# Film on a rigid base: when the half-space formula will do

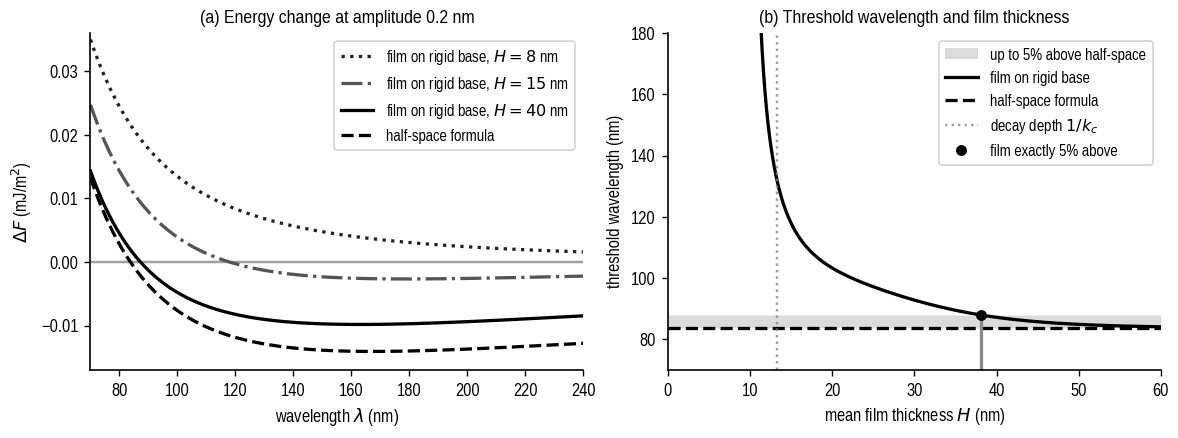

The model is a stressed elastic film, 2 GPa, with round-number material constants. Ripple its surface, and $\Delta F$ is the surface energy paid minus the elastic energy released. The half-space formula ignores the base.

In (a), follow the solid curve (40 nm film) and the dashed one. They cross zero almost together, then separate. By 160 nm the gap is a sizeable part of the whole energy gain. Same film, same formula: good for the threshold, poor for the gain?

Idea: a ripple's strain field reaches down a distance proportional to its wavelength $\lambda$, so longer ripples feel the base more. Then only $H/\lambda$ should matter, where $H$ is the film thickness.

Test it using (b). For $H=40$ nm and $\lambda=160$ nm the ratio is 0.25. The threshold curve has that same ratio near $H=24.5$ nm, $\lambda=98$ nm, where release equals cost. Enlarge both lengths together at fixed amplitude: cost falls as $1/\lambda^2$, release only as $1/\lambda$. So at 160 nm, release/cost should be $160/98=1.63$.

The cost there, for surface energy $\gamma=1$ J/m² and amplitude $a=0.2$ nm, is

$$\tfrac14\gamma a^2(2\pi/\lambda)^2=0.0154\ \text{mJ/m}^2,$$

so

$$\Delta F\approx0.0154\,(1-1.63)=-0.0097\ \text{mJ/m}^2.$$

Check against the solid curve at 160 nm: it agrees to reading accuracy.

The half-space ratio would be $160/84=1.90$. The base therefore removes about 14% of the release, but about 30% of the net gain, because the cost is subtracted in full.

**Working range, these constants:** for the threshold wavelength, use the half-space formula from $H\approx38$ nm upward; it is then within 5% of the rigid-base result. That is nearly three decay depths (dotted line in b). For the energy gained by longer ripples, check $H/\lambda$ first: 40 nm is not thick enough at 160 nm.